Limits and scaling of the gerade-ungerade splitting in H₂⁺ and its general-Z analogues

1. Premises and dimensional analysis

I take one nonrelativistic electron of mass m and charge −q, bound to two fixed point charges Zq a distance R apart, in a uniform medium of relative permittivity κ. H₂⁺ is the case Z = 1, κ = 1, m = mₑ. The letter e is the base of natural logarithms. From ħ, m and q²/(4πε₀κ) I can form one length and one energy,

a* = κa₀mₑ/m,   E* = Eₕm/(κ²mₑ),

where a₀ is the bohr and Eₕ the hartree. Measuring lengths in a*/Z and energies in Z²E* turns the electronic Hamiltonian into

H = −½∇² − 1/r_a − 1/r_b.   (1)

Here r_a and r_b are the distances from nucleus a at z = −ρ/2 and nucleus b at z = +ρ/2, and ρ = ZR/a* is the one parameter left. I call the lowest even and odd eigenfunctions ψ_g (1sσg) and ψ_u (2pσu), their eigenvalues ε_g and ε_u, and the difference Δ = ε_u − ε_g. In physical units

E_u − E_g = Z²E*·Δ(ZR/a*).   (2)

The nuclear repulsion is Z/ρ in the scaled units. Counted from the separated-atom energy −½, the potential curve of either state is

U = ε + ½ + Z/ρ.   (3)

Thus Δ depends on ρ, the curves depend on ρ and Z, and nuclear motion adds a third parameter, the reduced mass μ in units of m.

2. The splitting as a surface integral

I take both eigenfunctions real and normalised, with ψ_g positive and ψ_u positive for z < 0. Then ψ_a = (ψ_g + ψ_u)/√2 is the combination concentrated at a. The two eigenvalue equations give

Δ·ψ_gψ_u = −½∇·(ψ_g∇ψ_u − ψ_u∇ψ_g).

I integrate over the far side z > 0. On the median plane z = 0 both ψ_u and ∂ψ_g/∂z vanish, and the outward normal points along −z. The right side therefore becomes

½∫ψ_g(∂ψ_u/∂z) dA = ∫ψ_a(∂ψ_a/∂z) dA.

Let N be the integral of ψ_a² over z > 0. Each eigenfunction has half its norm there, so the far-side integral of ψ_gψ_u is N − ½. This yields the Holstein-Herring formula,

Δ = −2∫ψ_a(∂ψ_a/∂z) dA/(1 − 2N),   (4)

which holds for any ρ > 0 with ψ_a as defined.

3. Small ρ: the united atom

As ρ → 0 the two states become the 1s and 2p₀ states of a nucleus of charge 2, with energies −2 and −½. With r measured from the midpoint, the perturbation is 2/r − 1/r_a − 1/r_b. Its spherical average is 2/r − 4/ρ for r < ρ/2 and zero outside, and has the volume integral πρ²/3. The 1s density at the origin is 8/π, so ε_g rises by 8ρ²/3.

The 2p₀ density vanishes at the origin, and its leading shift comes from the outer quadrupole term −ρ²P₂(cos θ)/(2r³), with P_ℓ a Legendre polynomial and θ the angle from the z axis. Since ⟨P₂⟩ = 2/5 and ⟨r⁻³⟩ = 1/3, ε_u falls by ρ²/15.

A perturbation of size 1/ρ acting over a length ρ changes the wave function there by a relative amount of order ρ, and so does the slope of the 1s function. The remainder is therefore of third order:

Δ = 3/2 − (41/15)ρ² + O(ρ³).   (5)

4. Large ρ: the mean energy

I read all series in 1/ρ as asymptotic series. With r = r_a, the potential of nucleus b is −1/ρ plus the multipoles −r^ℓ P_ℓ/ρ^(ℓ+1), ℓ ≥ 1. To first order each multipole multiplies the 1s function exp(−r)/√π by 1 + F_ℓP_ℓ/ρ^(ℓ+1), where

(−½∇² + ∂/∂r)(F_ℓP_ℓ) = r^ℓ P_ℓ,   F_ℓ = r^(ℓ+1)/(ℓ + 1) + r^ℓ/ℓ.

Its second-order energy is −⟨r^ℓ F_ℓ⟩/[(2ℓ + 1)ρ^(2ℓ+2)], with the 1s moments ⟨rⁿ⟩ = (n + 2)!/2^(n+1). The dipole and quadrupole give, for the mean of ε_g and ε_u,

ε_av = −½ − 1/ρ − 9/(4ρ⁴) − 15/(2ρ⁶) + O(ρ⁻⁷).   (6)

The remainder starts with the third-order term of two dipoles and one quadrupole, since three dipoles give zero by parity. The first-order corrections vanish at r = 0 and are orthogonal to the 1s function. The value of the normalised ψ_a at nucleus a is thus 1/√π up to relative order ρ⁻⁴, which fixes the amplitude in the next step.

5. Large ρ: the splitting

Formula (4) needs ψ_a at r ≈ ρ/2, where every multipole term F_ℓ/ρ^(ℓ+1) is of order one. I therefore expand at fixed r/ρ.

The definition of ψ_a gives Hψ_a = ε_avψ_a − (Δ/2)ψ_b, where the mirror image ψ_b is no larger than ψ_a for z ≤ 0. I take Δ and N to fall as exp(−ρ) times a power of ρ, so that the ψ_b term and the denominator of (4) drop out of the series in 1/ρ.

In the coordinates ξ = (r_a + r_b)/ρ and η = (r_a − r_b)/ρ, nucleus a sits at ξ = 1, η = −1, and the median plane is η = 0. With ψ_a = X(ξ)Y(η) and a separation constant C,

[(ξ² − 1)X′]′ + [2ρξ − p²(ξ² − 1) − C]X = 0,
[(1 − η²)Y′]′ + [C − p²(1 − η²)]Y = 0,   (7)

where p² = −ρ²ε_av/2 = ρ²/4 + ρ/2 + O(ρ⁻²). I set X′/X = −ρ/2 + φ and Y′/Y = −ρ/2 + γ. Because r = ρ(ξ + η)/2, the bare 1s function corresponds to φ = γ = 0. Equations (7) become

(1 − η²)(γ′ + γ² − ργ − ρ/2) + ρη − 2ηγ + C = 0,   (8)
(ξ² − 1)(φ′ + φ² − ρφ − ρ/2) + ρξ + 2ξφ − C = 0.   (9)

I solve (8) power by power in 1/ρ. Requiring γ to be finite at η = −1 gives C = ρ − 1/ρ + …, and with t = 1 − η,

γ = (1/t − ½) + (1/t² + ¼)/ρ + (3/t³ − 1/(2t²) − ¼)/ρ² + …

The remainder of p² first enters γ at order ρ⁻³. Integrating γ from η = −1 to 0 gives the logarithm of the factor G by which polarisation raises ψ_a at the midpoint:

G = 2 exp(−½) exp[3/(4ρ) + 5/(8ρ²) + …].   (10)

The limit is G = 1.213. It differs from 1 because a potential of order 1/ρ acts over a path of order ρ: the leading term of ln G, ln 2 − ½, is the integral of 1/(ρ − r) − 1/ρ from r = 0 to ρ/2.

Away from the axis ψ_a carries a further factor f(ξ), with f′/f = φ and f(1) = 1. Equation (9) gives φ = 1/(1 + ξ) − ½ at leading order, and φ(1) = (C − ρ)/2 = −1/(2ρ) at the next. For ξ − 1 of order 1/ρ it follows that

f² = 1 − (ξ − 1)²/4 − (ξ − 1)/ρ + O(ρ⁻³).

On the median plane dA ∂/∂z = πρ dξ ∂/∂η, so (4) reads

Δ = ρ²G²[1 − 2γ(0)/ρ] ∫f² exp(−ρξ) dξ,   (11)

with ξ running from 1 to ∞ and γ(0) taken at η = 0. The three factors are

amplitude: G² = (4/e)[1 + 3/(2ρ) + 19/(8ρ²) + …],
slope: 1 − 2γ(0)/ρ = 1 − 1/ρ − 5/(2ρ²) + …,
integral: ρ⁻¹exp(−ρ)[1 − 3/(2ρ²) + …].

Multiplying them gives

Δ = (4/e)ρ exp(−ρ)[1 + 1/(2ρ) − 25/(8ρ²) + O(ρ⁻³)].   (12)

6. Two unpolarised estimates

Inserting the bare 1s function in (4) gives the numerator ρ exp(−ρ) and N = (2 + ρ)exp(−ρ)/4, so

Δ_bare = ρ exp(−ρ)/[1 − (1 + ρ/2)exp(−ρ)].   (13)

For the linear combination of atomic orbitals (LCAO), I take the expectation value of (1) in the sum and the difference of the two 1s functions a and b. The integrals are

S = ⟨a|b⟩ = (1 + ρ + ρ²/3)exp(−ρ),
J = ⟨a|1/r_b|a⟩ = 1/ρ − (1 + 1/ρ)exp(−2ρ),
K = ⟨a|1/r_b|b⟩ = (1 + ρ)exp(−ρ).

The energies are −½ − (J ± K)/(1 ± S), with the upper sign for the even state. Hence

Δ_LCAO = 2(K − SJ)/(1 − S²),   (14)

which tends to (4/3)ρ exp(−ρ)[1 − 3/(2ρ²)] at large ρ.

Both estimates share the form ρ exp(−ρ) with (12), but their ratios to Δ tend to e/4 = 0.680 and e/3 = 0.906. Increasing the separation does not remove these errors. As ρ → 0 both tend to 2, whereas (5) gives 3/2.

7. The crossover in ρ

The correction in (5) equals its leading term at ρ = √(45/82) = 0.741. The ρ⁻² term in (12) reaches the size of its leading term at ρ = √(25/8) = 1.77. I take these values as the edges of the crossover from united to separated atoms, which thus lies at R of order a*/Z. The two corrections in (12) cancel at ρ = 25/4, and beyond that point the positive one is the larger.

The two unpolarised estimates level off too low when Δ/[ρ exp(−ρ)] is plotted against ρ: the LCAO curve tends to 4/3 and the bare curve to 1, short of the limit 4/e = 1.47. The three terms of (12) follow the points from the diagonalisation described next to about 1 percent from ρ = 4 on, but fall far below the point at ρ = 2, near the edge of the crossover.

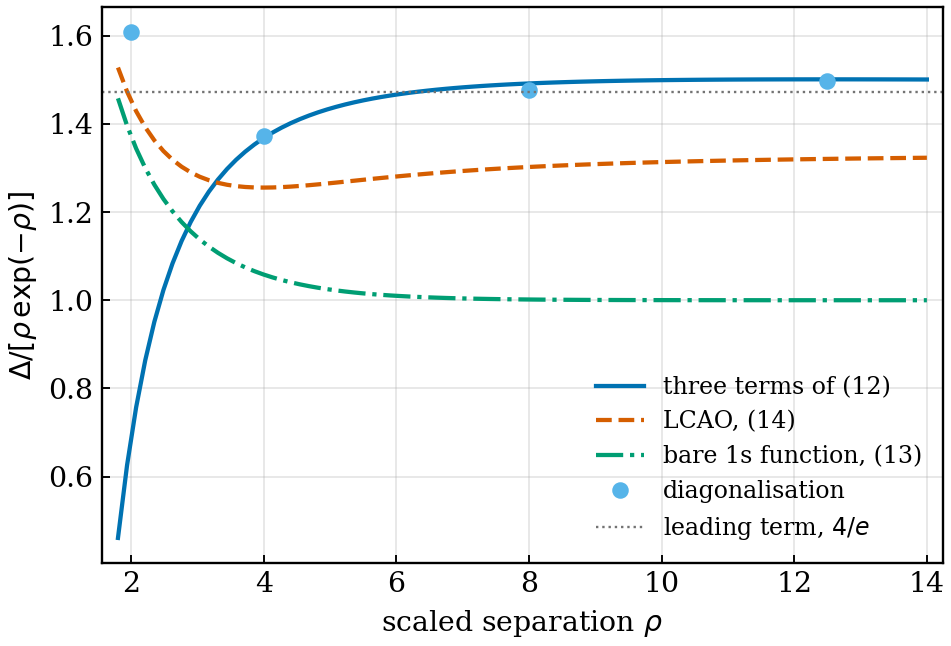

For an independent check I diagonalise (1) in a product basis. Its ξ factors are exp(−x/2)Lₙ(x), with Laguerre polynomials of degree 0 to 4 and x = (ρ + 1)(ξ − 1). Its η factors are the eight lowest even or odd Legendre polynomials. The last four columns are ratios to this numerical Δ.

ρ    numerical Δ    leading term of (12)    three terms of (12)    LCAO    bare
2    0.435    0.915    0.429    0.903    0.853
4    0.101    1.072    0.997    0.915    0.771
8    0.00396    0.996    1.010    0.882    0.678
12.5    6.98 × 10⁻⁵    0.982    1.002    0.882    0.668

8. The shallow 2pσu well of H₂⁺

Combining (3) with the leading polarisation term of (6) and the leading term of (12) gives

U = (Z − 1)/ρ − 9/(4ρ⁴) ∓ (2/e)ρ exp(−ρ),   (15)

with the upper sign for the even state. For H₂⁺ the first term vanishes, ρ is R in bohr, and the odd curve in hartree is

W = (2/e)ρ exp(−ρ) − 9/(4ρ⁴).

The exponential repulsion and the polarisation attraction balance at the outer root of ρ⁵exp(−ρ) = 9e/8, which is ρ₀ = 10.76. Beyond it W is negative and tends to zero, so there is a minimum. Its position ρ_m solves

(2/e)(ρ − 1)ρ⁵exp(−ρ) = 9.   (16)

Eliminating the exponential with (16), I find the depth D and the curvature k:

D = 9(ρ_m − 5)/[4ρ_m⁴(ρ_m − 1)],
k = 9β/ρ_m⁵,   β = 1 − 5/ρ_m − 1/(ρ_m − 1).

The values are ρ_m = 12.63, D = 5.80 × 10⁻⁵ hartree and k = 1.45 × 10⁻⁵ hartree/bohr².

The first correction to W is the 1/(2ρ) of (12). At relative order ρ⁻² two terms enter together, the −25/(8ρ²) of (12) and the quadrupole term of (6). For the numerical result I pass a parabola through U_u at ρ = 12.5, 12.55 and 12.6.

Terms kept    minimum (bohr)    depth (meV)
leading, W    12.63    1.58
through relative order 1/ρ    12.71    1.55
through relative order 1/ρ²    12.61    1.61
diagonalisation    12.55    1.65

The first correction moves the minimum outward and the second moves it back. The leading form W gives the numerical position to within 1 percent and the depth to within 6 percent.

The position depends logarithmically on the prefactor of the splitting. If I replace 4/e by c and keep the polarisation term, (16) gives dρ_m/d(ln c) = 1/β = 1.93. The LCAO prefactor 4/3 puts the minimum at 12.44 bohr, and the bare prefactor 1 puts it at 11.86 bohr.

9. The charge Z

I treat Z as continuous and write δ = Z − 1. By (15) the Coulomb term outweighs the polarisation term beyond ρ = [9/(4|δ|)]^(1/3), a crossover that recedes to infinity as Z → 1.

For small δ, I expand U_u = W + δ/ρ about ρ_m. To first order the minimum moves outward by δ/(kρ_m²) = 432 δ and rises by δ/ρ_m. Two thresholds follow for the outer well. It lies below the dissociation limit as long as δ is less than the maximum of −ρW, which is 7.43 × 10⁻⁴ at ρ = 13.0. It survives as a local minimum as long as δ = ρ²W′ has a solution, that is, up to the maximum of ρ²W′, which is 0.00196 at ρ = 15.1. Among integer charges, the outer odd-state well of (15) thus belongs to Z = 1 and to no other.

For larger Z both curves of (15) obey

ρ²U′ ≤ −δ + 9/ρ³ + (2/e)ρ²(ρ − 1)exp(−ρ)   for ρ ≥ 1.

The last two terms decrease for ρ > 2 + √2, and their sum at ρ = 4 is 0.787, less than 1. For Z ≥ 2 both curves are therefore repulsive throughout ρ ≥ 4. As Z → ∞ at fixed ρ, the electronic part of (3) is a correction of relative order 1/Z to the nuclear repulsion.

In the opposite limit Z → 0, the even-state minimum moves into the united-atom regime. There U_g ≈ Z/ρ − 3/2 + 8ρ²/3, which is least at ρ = (3Z/16)^(1/3). The physical distance R then grows as Z^(−2/3).

10. The nuclear mass

For Z = 1, I assume Born-Oppenheimer motion without rotation, in a potential that equals W beyond ρ₀ and is non-negative inside. At large μ the lowest level is a harmonic ground state with frequency ω = √(k/μ) and mean square displacement s² = 1/(2μω).

Two terms give the leading correction, with the derivatives of W taken at ρ_m. The quartic term contributes (W⁗/24)·3s⁴ in first order. The cube of the displacement connects the ground state to levels 1 and 3 with matrix elements 3s³ and √6 s³, so the cubic term contributes −(W‴/6)²·11s⁶/ω in second order. The level lies at

E₀ = −D + ½√(k/μ) + B/μ + …,
B = W⁗/(32k) − 11W‴²/(288k²) = −0.0198.   (17)

The harmonic zero-point energy equals the depth at the crossover mass μ* = k/(4D²) = 1078. Two protons have μ = 918, which is below μ*. Their zero-point term is 1.71 meV, the anharmonic term is −0.587 meV, and the three terms of (17) sum to −0.455 meV. H₂⁺ thus lies in the crossover region, where the anharmonic correction changes the sign of the estimate.

For small μ, I use Bargmann's inequality. The number of bound states without rotation is at most 2μ times the integral of ρ|W| over the attractive region ρ > ρ₀. That integral is

9/(8ρ₀²) − (2/e)(ρ₀² + 2ρ₀ + 2)exp(−ρ₀),

so the well holds no level for μ below 66.3.

11. Scaling exponents and a donor pair

Let λ = d(ln Δ)/d(ln ρ). By (2), the logarithmic derivatives of E_u − E_g with respect to R, Z, m and κ are λ, 2 + λ, 1 + λ and −2 − λ. Equations (5) and (12) give

λ = −(164/45)ρ² + …   for small ρ,
λ = 1 − ρ − 1/(2ρ) + …   for large ρ.

At fixed R the splitting therefore grows as Z² for small Z and decays as Z³exp(−ZR/a*) for large Z. It turns over where λ = −2, which the leading term of (12) places at ρ = 3. The dependence on κ reverses at the same point.

The same exponents govern two singly charged donors sharing one electron in a model semiconductor with one isotropic parabolic band. I assume m = 0.2 mₑ and κ = 12, which give a* = 3.18 nm and E* = 37.8 meV. The thermal population ratio of the odd to the even level is exp[−(E_u − E_g)/(k_BT)], so its crossover lies where the splitting equals k_BT. At T = 4 K, the three terms of (12) place it at ρ = 7.04, or R = 22.4 nm. There the model's splitting scales locally with the power −5.99 of R, the power −4.99 of m and the power 3.99 of κ.